# The delta well in momentum space and its uncertainty product

## Premises and conventions

A particle of mass $m$ moves on the line in the potential $V(x)=-g\,\delta(x)$ with $g>0$, where $g$ has the dimension energy times length. A bound state with energy $E<0$ is sought. The momentum amplitude is defined by

$$
\phi(p)=\frac{1}{\sqrt{2\pi\hbar}}\int_{-\infty}^{\infty}e^{-ipx/\hbar}\,\psi(x)\,dx,\qquad
\psi(x)=\frac{1}{\sqrt{2\pi\hbar}}\int_{-\infty}^{\infty}e^{ipx/\hbar}\,\phi(p)\,dp ,
$$

and normalised by $\int|\phi|^2dp=1$, which by Parseval's theorem is the same as $\int|\psi|^2dx=1$. The value $\psi(0)$ is required to be finite, since the potential acts through it.

## The momentum-space equation

The transform of $V\psi=-g\,\psi(0)\,\delta(x)$ is the constant $-g\,\psi(0)/\sqrt{2\pi\hbar}$. The inverse transform at $x=0$ gives $\psi(0)=C/\sqrt{2\pi\hbar}$ with $C=\int\phi(p')\,dp'$. The Schrödinger equation therefore becomes

$$
\frac{p^2}{2m}\,\phi(p)-\frac{g}{2\pi\hbar}\int_{-\infty}^{\infty}\phi(p')\,dp'=E\,\phi(p).
$$

The kernel $-g/(2\pi\hbar)$ depends on neither $p$ nor $p'$, so the interaction is separable and the integral equation reduces to algebra. Put $E=-p_0^2/(2m)$ with $p_0>0$. Then

$$
\phi(p)=\frac{mgC}{\pi\hbar}\,\frac{1}{p^2+p_0^2}.
$$

If $C$ were zero, $\phi$ would vanish identically; hence $C\neq0$. Integrating both sides over $p$, with

$$
\int_{-\infty}^{\infty}\frac{dp}{p^2+p_0^2}=\frac{\pi}{p_0},
$$

gives $C=mgC/(\hbar p_0)$. Dividing by $C$ fixes the momentum scale and the energy:

$$
p_0=\frac{mg}{\hbar},\qquad E=-\frac{mg^2}{2\hbar^2}.
$$

The condition has one positive solution $p_0$, so there is one state with $E<0$.

## Normalisation

Differentiating the last integral with respect to $p_0$ gives

$$
-2p_0\int_{-\infty}^{\infty}\frac{dp}{(p^2+p_0^2)^2}=-\frac{\pi}{p_0^2},
\qquad\text{so}\qquad
\int_{-\infty}^{\infty}\frac{dp}{(p^2+p_0^2)^2}=\frac{\pi}{2p_0^3}.
$$

With the phase chosen so that $\phi$ is positive,

$$
\phi(p)=\sqrt{\frac{2p_0^3}{\pi}}\,\frac{1}{p^2+p_0^2},\qquad
|\phi(p)|^2=\frac{2}{\pi}\,\frac{p_0^3}{(p^2+p_0^2)^2}.
$$

## The wave function in position space

Let $\kappa=p_0/\hbar=mg/\hbar^2$. The function $\sqrt{\kappa}\,e^{-\kappa|x|}$ has the transform

$$
\frac{\sqrt{\kappa}}{\sqrt{2\pi\hbar}}\;2\int_0^\infty e^{-\kappa x}\cos\frac{px}{\hbar}\,dx
=\frac{\sqrt{\kappa}}{\sqrt{2\pi\hbar}}\,\frac{2\kappa}{\kappa^2+p^2/\hbar^2}
=\sqrt{\frac{2p_0^3}{\pi}}\,\frac{1}{p^2+p_0^2}.
$$

This is $\phi(p)$. Since the Fourier transform is one-to-one on square-integrable functions,

$$
\psi(x)=\sqrt{\kappa}\,e^{-\kappa|x|}.
$$

## The uncertainty product

Both densities are even, so $\langle x\rangle=\langle p\rangle=0$. The position variance is

$$
(\Delta x)^2=2\kappa\int_0^\infty x^2e^{-2\kappa x}\,dx=2\kappa\,\frac{2}{(2\kappa)^3}=\frac{1}{2\kappa^2}.
$$

For the momentum variance write $p^2=(p^2+p_0^2)-p_0^2$ in the numerator:

$$
\int_{-\infty}^{\infty}\frac{p^2\,dp}{(p^2+p_0^2)^2}=\frac{\pi}{p_0}-p_0^2\,\frac{\pi}{2p_0^3}=\frac{\pi}{2p_0},
\qquad
(\Delta p)^2=\frac{2p_0^3}{\pi}\,\frac{\pi}{2p_0}=p_0^2 .
$$

Therefore

$$
\boxed{\;\Delta x=\frac{1}{\sqrt2\,\kappa},\qquad \Delta p=\hbar\kappa,\qquad \Delta x\,\Delta p=\frac{\hbar}{\sqrt2}\;}
$$

The product contains neither $m$ nor $g$: a change of either rescales $x$ and $p$ by reciprocal factors. It is $\sqrt2$ times the Kennard lower bound $\hbar/2$.

The energy provides a check. The kinetic part is $\langle p^2\rangle/(2m)=p_0^2/(2m)=-E$, and the potential part is $-g|\psi(0)|^2=-g\kappa=2E$. Their sum is $E$.

## The fourth moment

Let $u=p/p_0$. The probability density in $u$ is $(2/\pi)(1+u^2)^{-2}$. Two elementary identities are needed:

$$
\frac{1}{(1+u^2)^2}=\frac12\frac{d}{du}\left[\arctan u+\frac{u}{1+u^2}\right],
\qquad
\frac{u^4}{(1+u^2)^2}=1-\frac{2}{1+u^2}+\frac{1}{(1+u^2)^2}.
$$

The fourth moment restricted to $|p|<\Lambda p_0$ is then

$$
\int_{-\Lambda p_0}^{\Lambda p_0}p^4|\phi|^2dp
=\frac{2p_0^4}{\pi}\left[2\Lambda-3\arctan\Lambda+\frac{\Lambda}{1+\Lambda^2}\right].
$$

As $\Lambda\to\infty$ the bracket grows as $2\Lambda$, so $\langle p^4\rangle$ diverges linearly with the cutoff. In position space the cause is the kink of $\psi$ at the origin, where $\psi'$ jumps by $-2\kappa^{3/2}$. Consequently

$$
-\hbar^2\psi''=-p_0^2\psi+2\hbar^2\kappa^{3/2}\,\delta(x),
$$

and the delta term is not square-integrable. The norm of $p^2\psi$, whose square would be $\langle p^4\rangle$, is infinite.

## Weight beyond a given wavevector

Let $k=p/\hbar$, let $K>0$ be a chosen wavevector, and set $q=K/\kappa$. The probability of finding $|k|>K$ follows from the first identity above, with both signs of $k$ counted:

$$
W(q)=\frac{4}{\pi}\int_q^\infty\frac{du}{(1+u^2)^2}
=\frac{2}{\pi}\left[\arctan\frac1q-\frac{q}{1+q^2}\right],
$$

where $\pi/2-\arctan q=\arctan(1/q)$ for $q>0$ was used. The share of the kinetic energy carried by the same components has an additional factor $u^2$ in the integrand. Since $u^2/(1+u^2)^2=1/(1+u^2)-1/(1+u^2)^2$,

$$
T(q)=\frac{4}{\pi}\int_q^\infty\frac{u^2\,du}{(1+u^2)^2}
=\frac{2}{\pi}\left[\arctan\frac1q+\frac{q}{1+q^2}\right].
$$

Both expressions equal 1 in the limit $q\to0$, as they must.

For $u\ge q$ the factor $(1+u^{-2})^{-2}$ lies between $(1+q^{-2})^{-2}$ and 1. Taking it out of each integral yields the bounds

$$
\frac{1}{(1+q^{-2})^2}\,\frac{4}{3\pi q^3}<W(q)<\frac{4}{3\pi q^3},
\qquad
\frac{1}{(1+q^{-2})^2}\,\frac{4}{\pi q}<T(q)<\frac{4}{\pi q}.
$$

For large $q$ the weight thus falls as $q^{-3}$ and the kinetic share as $q^{-1}$; their ratio $T/W$ approaches $3q^2$.

The curves of $T(q)$ and $W(q)$ each approach their upper bound as $q$ grows. The plot shows both shares and these bounds against $q=K/\kappa$, with both axes logarithmic. The vertical separation of $T$ and $W$ on this scale represents their ratio, which increases with $q$.

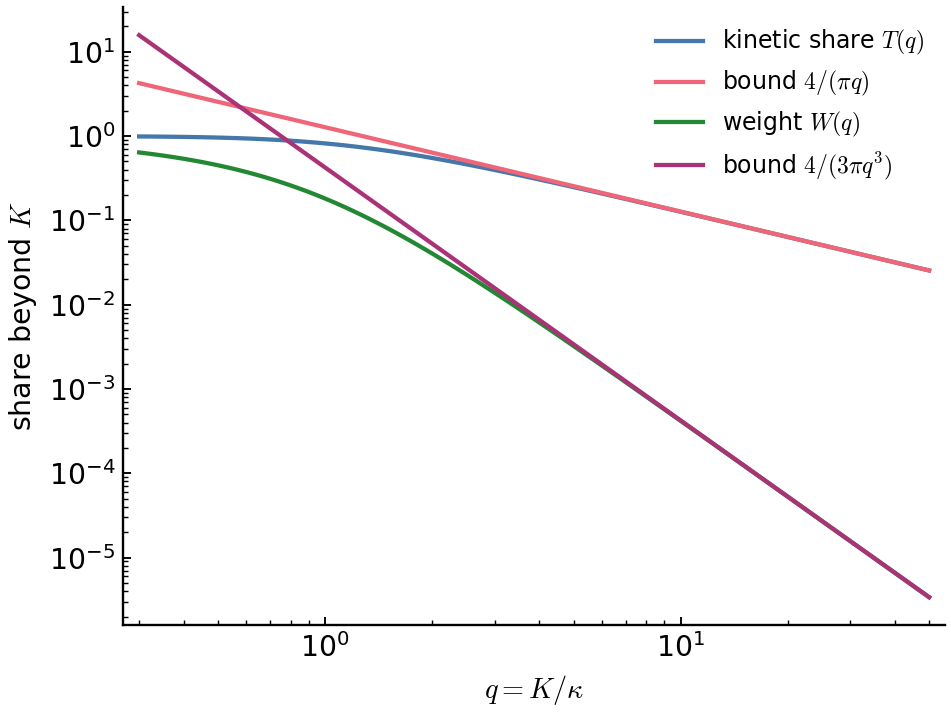

## Illustration: a model of a Ge monolayer in Si

Consider a model hole whose envelope function along the growth axis obeys the equation above. Its band extremum lies at $k=0$, and its kinetic energy is counted positive into the band. The following parameters are assumed and define the model:

- The effective mass along the axis is $m=$ 0.3 free-electron masses.
- The lattice period along the axis is $b=$ 0.27 nm, with two equally spaced atomic planes per period. One monolayer then has the thickness $d=b/2$, and the zone edge is $K=\pi/b$.
- The Ge monolayer lowers the hole energy by $U=$ 0.5 eV over the thickness $d$. It is represented by a delta well of the same area, $g=Ud$.

The formulas give, in order:

| Quantity | Expression | Value |
|---|---|---|
| Well strength | $g=Ud$ | 0.0675 eV nm |
| Decay constant | $\kappa=mg/\hbar^2$ | 0.266 nm$^{-1}$ |
| Binding energy | $mg^2/(2\hbar^2)$ | 8.97 meV |
| Position spread | $\Delta x=1/(\sqrt2\,\kappa)$ | 2.66 nm |
| Zone-edge wavevector | $K=\pi/b$ | 11.6 nm$^{-1}$ |
| Ratio | $q=K/\kappa$ | 43.8 |
| Weight beyond the zone edge | $W(q)$ | 5.05 × 10⁻⁶ |
| Kinetic share beyond the zone edge | $T(q)$ | 0.0291 |

In this model a fraction 5.05 × 10⁻⁶ of the probability lies beyond the zone edge, while the same components carry 2.91 % of the kinetic energy. The kinetic share exceeds the weight by a factor of 5750, because each component enters the kinetic energy with the factor $u^2$, which is at least $q^2$ beyond the edge.